# The finite oxide thickness behind the factor 3 at a hemispherical precipitate

## The model and the assumption I want to drop

I take the silicon–oxide interface as the plane $z=0$ and the gate as the plane $z=t$. A copper hemisphere of radius $a<t$, centred on the origin, stands on the interface and projects into the oxide. The distance from the origin is $r$, the angle from the $z$ axis is $\theta$, and the distance from that axis is $\rho$. I use SI units and keep four premises throughout.

1. The oxide is a uniform, isotropic, linear dielectric of permittivity $\varepsilon$ and holds no charge, so the potential $\phi$ obeys Laplace's equation in it.
2. The silicon surface and the particle are ideal conductors at the common potential $\phi=0$, with no contact potential between them.
3. The gate is an ideal conductor at $\phi=-V$. It stays flat above the particle, so the oxide over the apex has thickness $t-a$.
4. There is a single particle, and far from it the field is uniform, $E_0=V/t$, along $+z$.

Reversing $V$ reverses every field and leaves their ratios unchanged. I define

$$\lambda=\frac{a}{t},\qquad \beta=\frac{E_{\rm apex}}{E_0},\qquad \delta=\frac{\beta}{3}-1 .$$

The result under examination concerns a half-spheroid of height $h$ and base radius $b$. Continuing $\phi$ as an odd function of $z$ turns it into a complete, uncharged conducting spheroid. In a uniform field $E_0$ along its symmetry axis, in an unbounded dielectric, such a spheroid has the known apex field and dipole moment

$$E_{\rm apex}=\frac{E_0}{L},\qquad p=\frac{4\pi\varepsilon b^2h}{3L}\,E_0, \tag{1}$$

where the depolarisation factor along the normal is

$$L=\frac{b^2h}{2}\int_0^\infty\frac{ds}{(s+b^2)(s+h^2)^{3/2}} .$$

For $h=b=a$ the integral gives $L=1/3$, hence $\beta=3$. The words "unbounded dielectric" contain a fifth premise: the gate has been moved to infinity at fixed $E_0$. The factor 3 is the limit $\lambda\to0$, and I want $\delta$ at finite $\lambda$.

## Where the assumption enters

For the hemisphere, the potential behind (1) is

$$\phi_0=-E_0\left(r-\frac{a^3}{r^2}\right)\cos\theta .$$

It satisfies Laplace's equation and vanishes both on $r=a$ and on $z=0$. The remaining condition is the one at the gate, where

$$\phi_0(\rho,t)=-V+\frac{E_0a^3t}{(\rho^2+t^2)^{3/2}} .$$

The second term violates premise 3. It is largest on the axis, where it equals $V\lambda^3$. Discarding this term is the step at which the assumption enters.

The same mismatch appears in the voltage along the axis. The mean field between apex and gate has to be $V/(t-a)$, which exceeds $E_0$ at first order in $\lambda$. But the axial field of $\phi_0$ already gives

$$\int_a^tE_0\left(1+\frac{2a^3}{z^3}\right)dz=E_0(t-a)+E_0a\,(1-\lambda^2)=V(1-\lambda^3).$$

Shortening the path by $a$ removes a voltage $E_0a$ from the uniform field, and the dipole field restores all of it except $V\lambda^3$. The first-order effect of the thinner oxide is therefore already contained in $\phi_0$. Replacing $E_0$ by $V/(t-a)$ in the apex field $3E_0$ would count it twice.

## The first correction from image dipoles

To make the gate an equipotential I reflect the dipole in it. The image of a dipole normal to a conducting plane points the same way as the original. Repeated reflection in $z=0$ and $z=t$ produces a chain of equal dipoles $p$ at $z=2nt$, with $n$ running over all integers. On the gate the dipoles $n$ and $1-n$ cancel in pairs, and on the interface the dipoles $n$ and $-n$ do. The chain thus changes neither plane's potential, and $E_0$ remains $V/t$.

A dipole produces the field $2p/(4\pi\varepsilon d^3)$ along its own direction at a distance $d$ on either side of it on its axis. At the origin, the dipoles with $n\neq0$ add up to

$$E_{\rm im}=2\sum_{n=1}^\infty\frac{2p}{4\pi\varepsilon(2nt)^3}=\frac{\zeta(3)\,p}{8\pi\varepsilon t^3},$$

with $\zeta$ the Riemann zeta function. This field is parallel to $E_0$, so the gate raises the enhancement. The nearest pair of images supplies the fraction $1/\zeta(3)$ of it, or 83.2 %.

For a particle of fixed shape whose dimensions are small compared with $t$, the image field is uniform across the particle to leading order. I may then replace $E_0$ by $E_0+E_{\rm im}$ in (1), evaluating $E_{\rm im}$ with the unperturbed moment:

$$E_{\rm apex}\simeq\frac{E_0}{L}\left[1+\frac{\zeta(3)\,b^2h}{6Lt^3}\right].$$

For the hemisphere this gives the first correction,

$$\delta\simeq\delta_1=\frac{\zeta(3)}{2}\,\lambda^3 . \tag{2}$$

The variation of the image field across the particle induces higher multipoles, which (2) leaves out. To bound their effect I need the full boundary problem.

## The full boundary problem

I place the same set of multipoles at every point of the chain:

$$\phi=-E_0z+E_0a\sum_{n=-\infty}^{\infty}\ \sum_{l\ \rm odd}A_l\left(\frac{a}{r_n}\right)^{l+1}P_l(\cos\theta_n). \tag{3}$$

Here $r_n$ and $\theta_n$ are measured from the point $z=2nt$ on the axis, $P_l$ is a Legendre polynomial, and the $A_l$ are dimensionless. Each multipole of odd $l$ is odd under reflection through its own centre, so the pairwise cancellation on both planes holds for any $A_l$. What remains is to impose $\phi=0$ on $r=a$.

For a centre at $z=+d$ and for $r<d$, differentiating the Legendre generating function $l$ times with respect to $d$ gives

$$\frac{P_l(\cos\theta_n)}{r_n^{\,l+1}}=(-1)^l\sum_{m=0}^\infty\binom{l+m}{m}\frac{r^mP_m(\cos\theta)}{d^{\,l+m+1}} .$$

For a centre at $z=-d$, the factor $(-1)^l$ is replaced by $(-1)^m$ inside the sum. When I add the two for odd $l$, the even $m$ cancel and the odd $m$ acquire a factor $-2$. Summing over $d=2nt$ with $n\geq1$ produces $\zeta(l+m+1)$. Setting the coefficient of each $P_m$ to zero on $r=a$ then yields

$$A_m=e_m+\sum_{l\ \rm odd}M_{ml}A_l,\qquad M_{ml}=2\binom{l+m}{m}\zeta(l+m+1)\left(\frac{\lambda}{2}\right)^{l+m+1}, \tag{4}$$

where $m$ is odd, $e_1=1$, and all other $e_m$ are zero. The entry $M_{11}=\zeta(3)\lambda^3/2$ reproduces (2).

With (4) satisfied, the potential near the particle is

$$\phi=-E_0a\sum_{m\ \rm odd}A_m\left[\left(\frac ra\right)^m-\left(\frac ar\right)^{m+1}\right]P_m(\cos\theta).$$

The surface field $-\partial\phi/\partial r$ at $r=a$ is $E_0\sum_m(2m+1)A_mP_m(\cos\theta)$. Since $P_m(1)=1$,

$$\beta=\sum_{m\ \rm odd}(2m+1)A_m . \tag{5}$$

For $\lambda\to0$ the matrix vanishes, $A=e$, and (5) returns 3.

## Bounding the remainder

I solve (4) by iteration, $A=e+Me+M^2e+\dots$. Every entry of $M$ is positive and increases with $\lambda$. Wherever this series converges, all $A_m$ are therefore positive and $\delta$ increases with $\lambda$. Because $|P_m|\leq1$, the surface field also keeps its maximum at the apex.

To prove convergence I measure a vector $u$ by the norm $\|u\|=\sum_m(2m+1)|u_m|$, so that $\|e\|=3$ and $\|A\|=\beta$. Multiplication by $M$ increases this norm by no more than the largest of the factors

$$q_l=\frac{1}{2l+1}\sum_{m\ \rm odd}(2m+1)M_{ml}.$$

I write $q$ for the first of them:

$$q=\frac23\sum_{m\ \rm odd}(2m+1)(m+1)\,\zeta(m+2)\left(\frac\lambda2\right)^{m+2}=\frac{\zeta(3)}{2}\lambda^3+\frac{7\zeta(5)}{12}\lambda^5+\dots \tag{6}$$

For $l\geq3$ I use $\zeta(l+m+1)\leq\zeta(5)$ and extend the sum to all $m\geq0$, which enlarges it. With $x=\lambda/2$ and $y=x/(1-x)$, the binomial series and its derivative give

$$\sum_{m=0}^\infty(2m+1)\binom{l+m}{m}x^{l+m+1}=y^{l+1}\left[1+2(l+1)y\right].$$

After division by $2l+1$, the right side decreases with $l$ for $y<1$, so

$$q_l\leq\frac27\,\zeta(5)\,y^4(1+8y)\qquad(l\geq3).$$

I now restrict the range to $\lambda\leq1/2$. There $y\leq1/3$ and $y\leq2\lambda/3$, so that $y^4\leq\frac13(2\lambda/3)^3$ and $1+8y\leq11/3$. It follows that $q_l<\zeta(5)\lambda^3/9$, which is below the first term of (6). The largest factor is thus $q$ itself. At $\lambda=1/2$ it equals 0.0971, and it is smaller for smaller $\lambda$, so the iteration converges throughout this range.

All terms of the iteration are positive, so their norms add. The first two contribute $3+3q$, and the term $M^ke$ contributes at most $3q^k$. Summing the geometric series gives

$$q\leq\delta\leq\frac{q}{1-q}\qquad(\lambda\leq\tfrac12). \tag{7}$$

The two bounds differ by $q^2/(1-q)$, which is of order $\lambda^6$. Both terms displayed in (6) therefore belong to the expansion of the true apex field:

$$E_{\rm apex}=3E_0\left[1+\frac{\zeta(3)}{2}\lambda^3+\frac{7\zeta(5)}{12}\lambda^5+O(\lambda^6)\right]. \tag{8}$$

The $\lambda^3$ term is the particle's response to the uniform part of the image field. The $\lambda^5$ term is the octupole, $m=3$, induced by the curvature of that field.

## Size of the correction under a thick gate oxide

For a model power-device gate stack I assume an oxide thickness of 100 nm, a copper particle of radius 10 nm, and a drop of 20 V across the oxide. The numbers that follow belong to this model. Copper enters through premise 2, as a conductor, and the permittivity does not appear in (4) or (5), so $\beta$ depends on $\lambda$ alone.

Here $\lambda$ is 0.10 and $E_0$ is 2 MV/cm. The uncorrected apex field is 6.0000 MV/cm. The first correction (2) is 0.0601 %, and the octupole term of (8) adds 0.00060 %. By (7), the whole correction lies between 0.06071 % and 0.06075 %. The apex field becomes 6.0036 MV/cm, an increase of 3.64 kV/cm.

At fixed $V$, the uncorrected formula $3E_0$ would give the same increase if the oxide were thinner by $t\delta/(1+\delta)$, which is 0.061 nm. The double-counting formula $3E_0/(1-\lambda)$ would instead predict an increase of 11.1 %, which is 183 times the true one.

To follow larger particles under the same oxide, I solve (4) as a linear system with $l$ and $m$ up to 15 and evaluate (5). Extending the system to $l$ and $m$ up to 23 changes $\delta$ by less than one part in a million at $\lambda=1/2$, the largest ratio in the table.

| $a$ (nm) | $\lambda$ | $\delta_1$ (%) | Lower bound (%) | $\delta$ from (4) and (5) (%) | Upper bound (%) |
|---|---|---|---|---|---|
| 10 | 0.1 | 0.06010 | 0.06071 | 0.06075 | 0.06075 |
| 20 | 0.2 | 0.4808 | 0.5006 | 0.5031 | 0.5031 |
| 30 | 0.3 | 1.623 | 1.778 | 1.807 | 1.810 |
| 50 | 0.5 | 7.513 | 9.708 | 10.51 | 10.75 |

The cubic term underestimates $\delta$ in every row, as (6) and (7) require. It misses 1.1 % of the correction for the assumed particle and 29 % of it at $\lambda=1/2$.

I can check the solution without the re-expansion by differentiating (3) directly on the axis at $z=a$:

$$\beta=1+\sum_{l\ \rm odd}(l+1)A_l\left[1+\sum_{n=1}^\infty\left(\frac{\lambda^{l+2}}{(2n-\lambda)^{l+2}}+\frac{\lambda^{l+2}}{(2n+\lambda)^{l+2}}\right)\right].$$

At $\lambda=1/2$ this gives 3.31533, and (5) gives 3.31533.

Finally, I ask how large the particle can be before the factor 3 needs a correction of 1 %. Setting each bound in (7) equal to that tolerance places the crossing between $\lambda$ = 0.2492 and $\lambda$ = 0.2500. Under premises 1 to 4, the apex field in the model oxide therefore exceeds $3E_0$ by less than this tolerance for radii up to about 25 nm. For the assumed radius of 10 nm the enhancement factor is 3.0018.

The correction $\delta$, plotted against the radius $a$ at fixed $t$ = 100 nm, stays small up to the marked crossing and then climbs steeply, reaching 10.5 % at $\lambda=1/2$. The two bounds (7) enclose the solution of (4) and (5) and separate visibly only for the larger particles, where that solution lies nearer the upper one. The cubic term $\delta_1$ runs below all three curves and falls further behind as the radius grows.

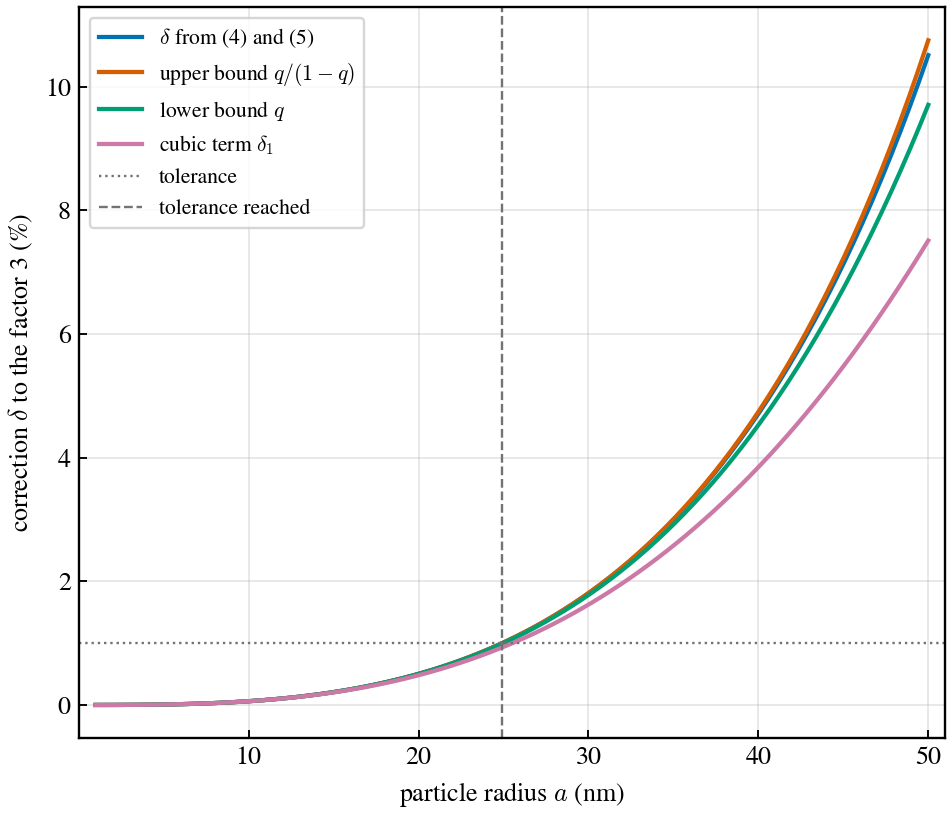

